Dear colleague,

The crossover density between radiative and three-body recombination rests on the premise that no ionising photons reach the ion. In the model below, for Gd$^{18+}$ and Gd$^{19+}$ at an electron temperature of 110 eV, dropping that premise lowers the density at which the charge-state ratio reaches half its Saha value by 13.4\%. The ratio itself changes far more at lower density.

I write $z=18$, give all temperatures in energy units, and keep the ground levels of the two ions, with statistical weights $g_z$ and $g_{z+1}$. The electrons are Maxwellian and non-degenerate, the plasma is ideal, and the two stages are in steady state with each other. $S$ is the coefficient of electron-impact ionisation, $\alpha_r$ that of spontaneous radiative capture into the ground level, and $\beta$ that of three-body capture. Dielectronic capture is left out of the model. The balance reads
\begin{equation}
n_e N_z S = n_e N_{z+1}\left(\alpha_r+n_e\beta\right),
\qquad
\frac{N_{z+1}}{N_z}=\frac{S}{\alpha_r+n_e\beta}.
\label{eq:thin}
\end{equation}

Here is where the premise enters. The left side contains ionisation by electrons but none by photons, and the right side contains spontaneous but no stimulated radiative capture. Both omissions require an empty radiation field above the ionisation energy $I$.

The next step does not need the premise. In full equilibrium the Saha relation holds,
\begin{equation}
\frac{n_eN_{z+1}}{N_z}=K\equiv\frac{2g_{z+1}}{g_z}\,\Lambda^{-3}e^{-I/T},
\qquad
\Lambda=\frac{h}{\sqrt{2\pi m_eT}},
\label{eq:saha}
\end{equation}
where $2\Lambda^{-3}$ is the Maxwell-weighted number of free-electron states per volume, spin included. Impact ionisation and three-body capture are inverse processes, so they balance separately there: $S=K\beta$. Both coefficients depend on the electron distribution and not on the photons. The relation therefore holds for Maxwellian electrons in any radiation field, and gives
\begin{equation}
\beta=S\,\frac{g_z}{2g_{z+1}}\,\Lambda^3e^{I/T},
\qquad
n_x=\frac{\alpha_r}{\beta}.
\label{eq:nx}
\end{equation}

Without photons, $n_x$ has three equivalent meanings. The two recombination rates are equal there; the coronal ratio $S/\alpha_r$ equals the Saha ratio $S/(n_e\beta)$; and the actual ratio is half of either. With photons these meanings separate, so a correction to ``the crossover'' needs a definition. I use the density $n_{1/2}$ at which the ratio is half its Saha value.

Now let the ion see a diluted Planck field. Averaged over directions, the photon occupation number at photon energy $E$ is $W\bar n(E)$, with $\bar n=1/(e^{E/T_r}-1)$, radiation temperature $T_r$ and dilution factor $W$. If $\sigma(E)$ is the photoionisation cross-section, the photoionisation rate per ion is
\begin{equation}
R=W\int_I^\infty J(E)\,\bar n(E)\,dE,
\qquad
J(E)=\frac{8\pi E^2}{h^3c^2}\,\sigma(E).
\label{eq:R}
\end{equation}

Detailed balance also fixes radiative capture. Let $a(E)\,dE$ be the coefficient for spontaneous capture with emission of a photon between $E$ and $E+dE$. In full equilibrium at temperature $T$, with occupation number $\bar n_T$, each interval must satisfy $K a(1+\bar n_T)=J\bar n_T$. Since $\bar n_T/(1+\bar n_T)=e^{-E/T}$,
\begin{equation}
a(E)=\frac{J(E)}{K}\,e^{-E/T},
\qquad
\alpha_r=\frac1K\int_I^\infty J(E)\,e^{-E/T}dE.
\label{eq:alpha}
\end{equation}
The same $\alpha_r$ follows when the Milne capture cross-section $(g_z/g_{z+1})\,E^2\sigma(E)/(m_ecv)^2$ is multiplied by the electron speed $v$ and averaged over the Maxwellian, with $E=I+m_ev^2/2$. Because $a(E)$ is set by the atom and the electrons, it keeps this form when the photons are no longer in equilibrium.

Two dimensionless numbers now carry the spectrum:
\begin{equation}
p=\frac{\int_I^\infty J\,\bar n\,dE}{\int_I^\infty J\,e^{-E/T}dE},
\qquad
s=\frac{\int_I^\infty J\,e^{-E/T}\,\bar n\,dE}{\int_I^\infty J\,e^{-E/T}dE}.
\label{eq:ps}
\end{equation}
The photoionisation rate is $R=WpK\alpha_r$, and stimulated capture multiplies $\alpha_r$ by $1+Ws$. The balance becomes
\begin{equation}
N_z\left(n_eS+WpK\alpha_r\right)
=n_eN_{z+1}\left[\alpha_r(1+Ws)+n_e\beta\right].
\label{eq:full}
\end{equation}
Measure density by $y=n_e/n_x$ and the ratio by its fraction of the Saha value, $b=n_eN_{z+1}/(KN_z)$. With $S=K\beta$, equation (\ref{eq:full}) gives
\begin{equation}
b=\frac{y+Wp}{1+Ws+y}.
\label{eq:b}
\end{equation}
For $W=0$ this is the original result, $b=y/(1+y)$. For $T_r=T$ the identity $\bar n_Te^{E/T}=1+\bar n_T$ gives $p=1+s$. Setting $W=1$ as well then yields $b=1$ at every density, as full equilibrium demands.

Setting $b=1/2$ in (\ref{eq:b}) gives a linear equation for $y$, with the solution
\begin{equation}
\frac{n_{1/2}}{n_x}=1-W(2p-s)
\quad\longrightarrow\quad
1-W(2+s)\quad\mbox{for }T_r=T.
\label{eq:half}
\end{equation}
This is the first correction in $W$, and at fixed $p$ and $s$ no higher power follows. It applies while the right side is positive. The other definition, equal radiative and three-body recombination rates, gives $y=1+Ws$. That shift has the opposite sign, because it registers stimulated capture but not photoionisation.

For the gadolinium setting I need a source of photons. Take an opaque spherical core that radiates as a black body above $I$, and an ion at an assumed distance of 2 core radii from its centre, with a transparent gap between them. Intensity is conserved along a ray, so the ion sees the Planck intensity inside a cone of half-angle $\arcsin(r_c/r)$ and darkness outside. Here $r_c$ is the core radius and $r$ the distance. The directional average is the fraction of the sphere covered by the cone:
\begin{equation}
W=\frac12\left[1-\sqrt{1-(r_c/r)^2}\right]=0.0670.
\label{eq:W}
\end{equation}

For the ionisation energy of Gd$^{18+}$ I assume $I=550$ eV, so $I/T=5$. For the cross-section I assume $\sigma\propto E^{-3}$. Expanding $\bar n$ in powers of $e^{-E/T_r}$ then turns (\ref{eq:ps}) into
\begin{equation}
p=\sum_{k=1}^{\infty}\frac{E_1(kI/T_r)}{E_1(I/T)},
\qquad
s=\sum_{k=1}^{\infty}\frac{E_1(I/T+kI/T_r)}{E_1(I/T)},
\label{eq:sums}
\end{equation}
with $E_1(u)=\int_u^\infty e^{-t}\,dt/t$. If the core radiates at the electron temperature, $T_r=T=110$ eV, then $s=0.00364$ and
\begin{equation}
\frac{n_{1/2}}{n_x}=1-0.134=0.866.
\label{eq:number}
\end{equation}

Neither $S$, $\alpha_r$ nor the statistical weights are needed for this fraction, since they enter through $n_x$ alone. The assumed cross-section matters little at equal temperatures. The number $s$ is a weighted mean of $\bar n_T(E)$, which falls with $E$, so for any cross-section $s$ lies below $1/(e^{I/T}-1)=0.00678$. The correction is therefore between $2W$ and $2W$ plus that bound times $W$. Geometry sets its size.

The colour of the field has more leverage. With an assumed $T_r=90$ eV and the same $W$ and electron temperature, (\ref{eq:sums}) gives $p=0.276$, and the reduction of $n_{1/2}$ shrinks to 3.70\%. That is less than half the equal-temperature value. The photons that matter lie above $I$, in the exponential tail of the Planck spectrum.

Away from the crossover, the size of the correction depends on density. Expanding (\ref{eq:b}) to first order in $W$ at fixed $y$ gives
\begin{equation}
\frac{b}{b_{W=0}}=1+W\left(\frac{p}{y}-\frac{s}{1+y}\right)+O(W^2).
\label{eq:first}
\end{equation}
The term $p/y$ compares photoionisation with impact ionisation; the two rates are equal at $y=Wp$, which is $y=0.0672$ for equal temperatures. The full expression (\ref{eq:b}) gives, for $T_r=T$:
\begin{center}
\begin{tabular}{ccc}
$n_e/n_x$ & $b$ without photons & $b$ with photons\\
\hline
0.01 & 0.00990 & 0.0764\\
0.1 & 0.0909 & 0.152\\
1 & 0.500 & 0.534\\
10 & 0.909 & 0.915
\end{tabular}
\end{center}

With and without photons, the fraction $b$ is plotted against $n_e/n_x$ for radiation temperatures of 110 and 90 eV, with $T=110$ eV, $I=550$ eV, $W=0.0670$ and $\sigma\propto E^{-3}$ held fixed. The three curves cross $b=1/2$ close together and nearly merge at high density. Towards low density the photons raise the ratio by a growing factor, which is larger for the hotter field.

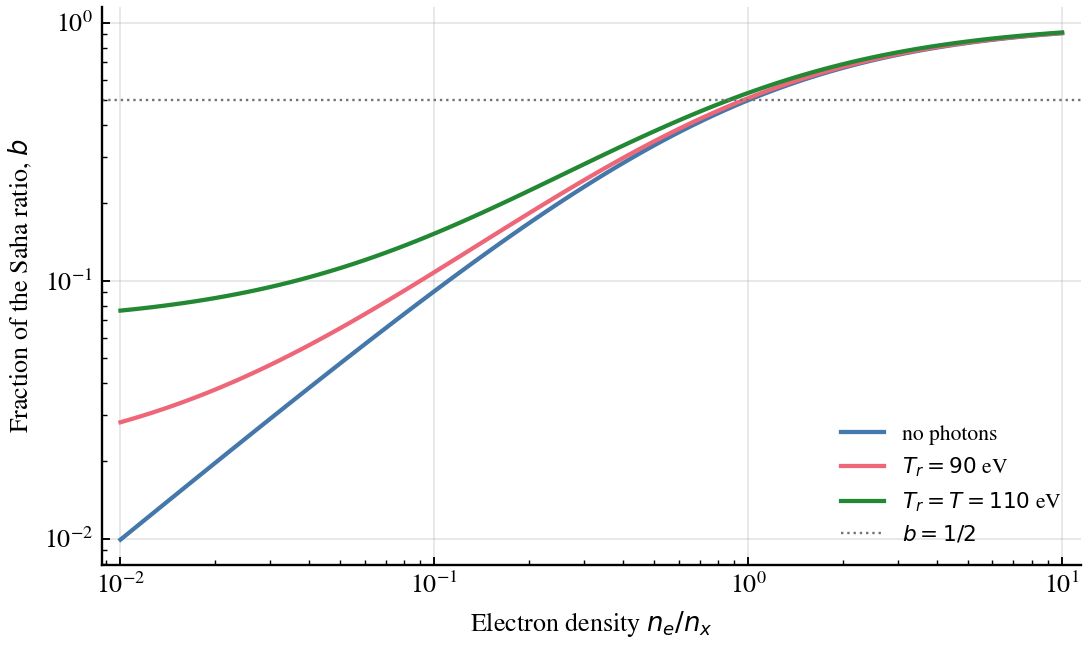

This has a direct consequence if you infer density from a measured ratio $N_{19}/N_{18}$. In units of the coronal ratio $S/\alpha_r$, the measured quantity is $b/y$. Suppose the plasma is at $n_e=n_x$ and you invert (\ref{eq:thin}), which ignores the photons. For $T_r=T$ you would then infer
\begin{equation}
\frac{n_{\rm inferred}}{n_x}=\frac{2+Ws}{1+Wp}-1
=\frac{1-W}{1+W(1+s)}=0.874,
\label{eq:infer}
\end{equation}
so the inferred density is too low by 12.6\%.

At lower density the inversion breaks down altogether. Equation (\ref{eq:thin}) allows no ratio above $S/\alpha_r$, while (\ref{eq:b}) exceeds it as soon as $b/y>1$, that is for
\begin{equation}
y<y_c=\frac{-Ws+\sqrt{W^2s^2+4Wp}}{2}.
\label{eq:yc}
\end{equation}
In the equal-temperature model $y_c=0.259$. Below this fraction of $n_x$, the photon-free formula returns a negative density. For small $W$ the limit grows as $\sqrt{Wp}$, whereas the shift of $n_{1/2}$ grows as $W$: the failure of the density inversion reaches up to a density that falls more slowly with distance than the crossover shift does.

The correction also has an upper end in this geometry. For $T_r=T$, equation (\ref{eq:half}) reaches zero at $W=1/(2+s)$, which is below the value $W=1/2$ at the core surface. An ion at that surface is above half its Saha ratio at every electron density, and $n_{1/2}$ does not exist there. At 2 core radii it does exist, and for the stated model you can obtain it by multiplying your photon-free $n_x$ by 0.866.

With best regards,

Your theorist